\section*{Split word line: how does the opposite half-gate's influence respond when I change one thing?}

I have a memory hole of radius 60~nm surrounded by a word line that is split into two half-cylinder gates, at potentials $V_1$ (side 1) and $V_2$ (side 2). The channel sits at radius 40~nm. I look at the channel potential at the middle of side 1, where gate 2 is the ``wrong'' gate, and I want to know how strongly gate 2 still acts there.

Starting from this cell, which way and how far does the influence of gate 2 move if I make one of these changes?
\begin{enumerate}
\item The channel moves out to 45~nm.
\item The hole shrinks to a radius of 50~nm. Does it matter what I hold fixed?
\item I look at the channel at 30$^\circ$ from a slit instead of at the middle of side 1.
\item $V_2$ is lowered by 4~V, starting from $V_1=$ 6~V and $V_2=$ 2~V.
\item Both slits move by 10$^\circ$ along the wall towards the middle of side 2, so that gate 2 gets shorter.
\item The permittivity of the filling is doubled, or fixed charge is stored in it.
\end{enumerate}

\section*{Answer}

The influence falls in case 1 and in case 5, and rises in case 3. In case 2 its sign depends on what you hold fixed. In cases 4 and 6 the influence itself stays the same, although the potential can move.

\subsection*{The model and its result}

Take gates that are long along the axis, slits of zero width, and one uniform permittivity throughout the hole. The interior, channel included, carries no charge; case 6 relaxes this last premise. The channel radius $r$ is then the place where the potential is read. $V_1$ and $V_2$ are the electrostatic potentials on the gates' inner faces, measured from a common reference.

Let $R_g$ be the hole radius, $x=r/R_g$, and let $\theta$ be measured from one slit, so that side 1 is $0<\theta<\pi$ and its middle is $\theta=\pi/2$. The wall potential is the mean $(V_1+V_2)/2$ plus a square wave of amplitude $(V_1-V_2)/2$. In the Fourier series of the square wave, each term $\sin n\theta$ continues into the hole as $x^n\sin n\theta$, which satisfies Laplace's equation and is finite on the axis:
\begin{equation}
\psi=\frac{V_1+V_2}{2}+\frac{2(V_1-V_2)}{\pi}\sum_{n\ \mathrm{odd}}\frac{x^n\sin n\theta}{n}.
\end{equation}
With $z=xe^{i\theta}$ the sum is the imaginary part of $\frac12\ln\frac{1+z}{1-z}$. Since
\begin{equation}
\frac{1+z}{1-z}=\frac{1-x^2+2ix\sin\theta}{|1-z|^2}
\end{equation}
has a positive real part for $x<1$, its phase is an arctangent, and
\begin{equation}
\psi=\frac{V_1+V_2}{2}+\frac{V_1-V_2}{\pi}\arctan\frac{2R_g r\sin\theta}{R_g^2-r^2}.
\end{equation}

The influence of gate 2 is its weight $w_2=\partial\psi/\partial V_2$; gate 1 has the weight $1-w_2$. At the middle of side 1 the identity $\arctan\frac{2x}{1-x^2}=2\arctan x$ gives
\begin{equation}
w_2=\frac12-\frac2\pi\arctan\frac{r}{R_g}.
\end{equation}
The weight is $1/2$ on the axis, where the two gates are equivalent, and 0 at the wall of gate 1. For your cell $w_2=$ 0.1257, close to one eighth.

\subsection*{1. Channel moved outwards}

\textbf{Reasoning.} The point moves towards gate 1 and away from gate 2, so $w_2$ must fall. The slope is
\begin{equation}
\frac{\partial w_2}{\partial r}=-\frac2\pi\,\frac{R_g}{R_g^2+r^2}.
\end{equation}
Multiplied by the displacement, it predicts a fall of 0.0367. The slope gets flatter as $r$ grows, so the true fall is a little smaller than that.

\textbf{Calculation.} At 45~nm the weight is 0.0903, a fall of 0.0353.

\subsection*{2. Smaller hole}

\textbf{Reasoning.} The weight depends on the ratio $r/R_g$ alone. Shrinking every radius by the same factor therefore changes nothing, and the answer depends on what happens to the channel.

If the channel stays at 40~nm, the ratio rises: the wall of gate 1 comes closer to the channel, and $w_2$ falls. If instead the gap $d=R_g-r$ between channel and gate is kept, the ratio $1-d/R_g$ falls. Gate 1 is then as near as before, while the far wall, at distance $R_g+r$, has come closer. So $w_2$ rises. The two slopes are
\begin{equation}
\left.\frac{\partial w_2}{\partial R_g}\right|_{r}=\frac2\pi\,\frac{r}{R_g^2+r^2},\qquad
\left.\frac{\partial w_2}{\partial R_g}\right|_{d}=-\frac2\pi\,\frac{d}{R_g^2+r^2}.
\end{equation}
They have opposite signs, and their sizes are in the ratio $r:d$, which is $2:1$ in your cell. For the smaller hole they predict a fall of 0.0490 at fixed $r$ and a rise of 0.0245 at fixed $d$. Both slopes steepen as the hole shrinks, so both true changes are larger.

\textbf{Calculation.} With the channel kept at 40~nm, $w_2$ becomes 0.0704, a fall of 0.0552. With the gap kept at 20~nm, the channel moves to 30~nm and $w_2$ becomes 0.1560, a rise of 0.0303.

Which way does the weight of gate 2 at the middle of side 1 move as the hole radius changes? The plot shows $w_2$ against $R_g$, once with the channel radius kept at 40 nm and once with the gap kept at 20 nm. The curves cross at the starting cell, and towards smaller holes the first falls while the second rises.

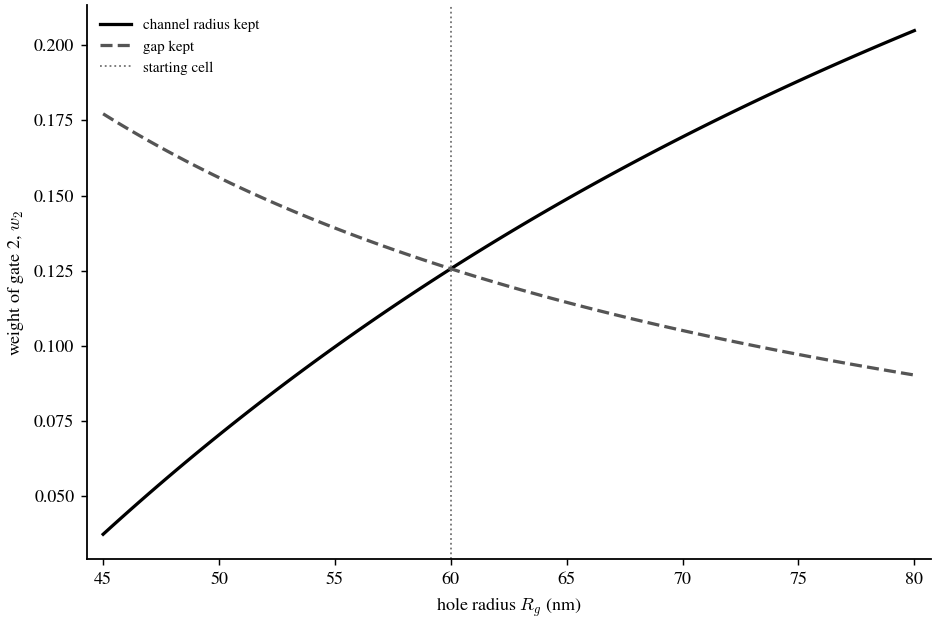

\subsection*{3. Away from the middle of side 1}

\textbf{Reasoning.} On the line joining the slits the two gates are equivalent by symmetry, so the weight there is $1/2$. Between the middle of side 1 and a slit, $w_2$ must climb to that value. The full formula for the weight is
\begin{equation}
w_2(\theta)=\frac12-\frac1\pi\arctan(K\sin\theta),\qquad K=\frac{2x}{1-x^2}.
\end{equation}
Because $\sin\theta$ has its maximum at the middle, the climb starts quadratically. For a small angle $\delta$ from the middle, in radians,
\begin{equation}
w_2\simeq w_2(\pi/2)+\frac{K}{1+K^2}\,\frac{\delta^2}{2\pi}.
\end{equation}
A small error in angle thus has no first-order effect. Your change is a large angle, so the full arctangent is needed for its size.

\textbf{Calculation.} At 30$^\circ$ from a slit the weight is 0.2211, a rise of 0.0955.

\subsection*{4. Lower voltage on gate 2}

\textbf{Reasoning.} The potential is linear in the gate voltages, so the weight does not change. The potential at the middle of side 1 follows $V_2$ downwards by the fraction $w_2$. With a weight near one eighth and a step of 4~V, expect a fall of about half a volt, whatever the value of $V_1$.

\textbf{Calculation.} The potential goes from 5.497~V to 4.995~V, a fall of 0.503~V. To cancel it at this point, gate 1 has to be raised by
\begin{equation}
\delta V_1=\frac{w_2}{1-w_2}\,|\delta V_2|,
\end{equation}
which is 0.575~V. At other angles the ratio of the weights is different, so this correction does not restore the potential around the whole channel.

\subsection*{5. Shorter gate 2}

\textbf{Reasoning.} Two strips of wall change hands from gate 2 to gate 1, so $w_2$ falls. For its size, use Poisson's formula for the disk. Let $\varphi$ be the wall angle measured from the middle of gate 2, and let gate 2 extend over $-\beta<\varphi<\beta$. At the point opposite its middle,
\begin{equation}
w_2=\frac1{2\pi}\int_{-\beta}^{\beta}\frac{1-x^2}{1+x^2+2x\cos\varphi}\,d\varphi
=\frac2\pi\arctan\!\left(\frac{1-x}{1+x}\tan\frac\beta2\right).
\end{equation}
For $\beta=\pi/2$ this returns the earlier result, because $\arctan\frac{1-x}{1+x}=\frac\pi4-\arctan x$.

The integrand is positive and grows towards the ends of gate 2, which are the parts nearest to the point. The lost strips are therefore the most influential ones, and the weight must fall by a larger fraction than the length of the gate does. Taking the integrand at its value for $\varphi=\pi/2$ across both strips gives a fall of 0.0214, which is an upper bound.

\textbf{Calculation.} With gate 2 covering 160$^\circ$ of the wall, the weight is 0.1059, a fall of 0.0198. Gate 2 has lost 11.1\% of its length and 15.8\% of its weight.

\subsection*{6. Another permittivity, or stored charge}

\textbf{Reasoning.} A uniform permittivity $\varepsilon$ drops out of $\varepsilon\nabla^2\psi=0$, and the wall potentials are imposed by the gates. Doubling $\varepsilon$ therefore changes neither the potential nor the weight.

Fixed charge does change the potential. If its density does not depend on the gate voltages, superposition gives
\begin{equation}
\psi=(1-w_2)V_1+w_2V_2+\psi_\rho,
\end{equation}
where $\psi_\rho$ is the potential of the charge with both gates grounded. Differentiating with respect to $V_2$ removes $\psi_\rho$.

\textbf{Calculation.} The weight stays at 0.1257 in both variants.

\subsection*{Summary}

\begin{center}
\begin{tabular}{lcc}
Change & $w_2$ & Difference \\ \hline
Starting cell & 0.1257 & \\
1. Channel at 45~nm & 0.0903 & $-$0.0353 \\
2. Hole 50~nm, channel radius kept & 0.0704 & $-$0.0552 \\
2. Hole 50~nm, gap kept & 0.1560 & $+$0.0303 \\
3. At 30$^\circ$ from a slit & 0.2211 & $+$0.0955 \\
4. $V_2$ lowered by 4~V & 0.1257 & 0 \\
5. Slits moved by 10$^\circ$ & 0.1059 & $-$0.0198 \\
6. Permittivity or fixed charge & 0.1257 & 0
\end{tabular}
\end{center}

For any other change of radii with the two gates still equal, work out $r/R_g$ first: if the ratio rises, the opposite gate loses weight at the middle of side 1; if it falls, the opposite gate gains.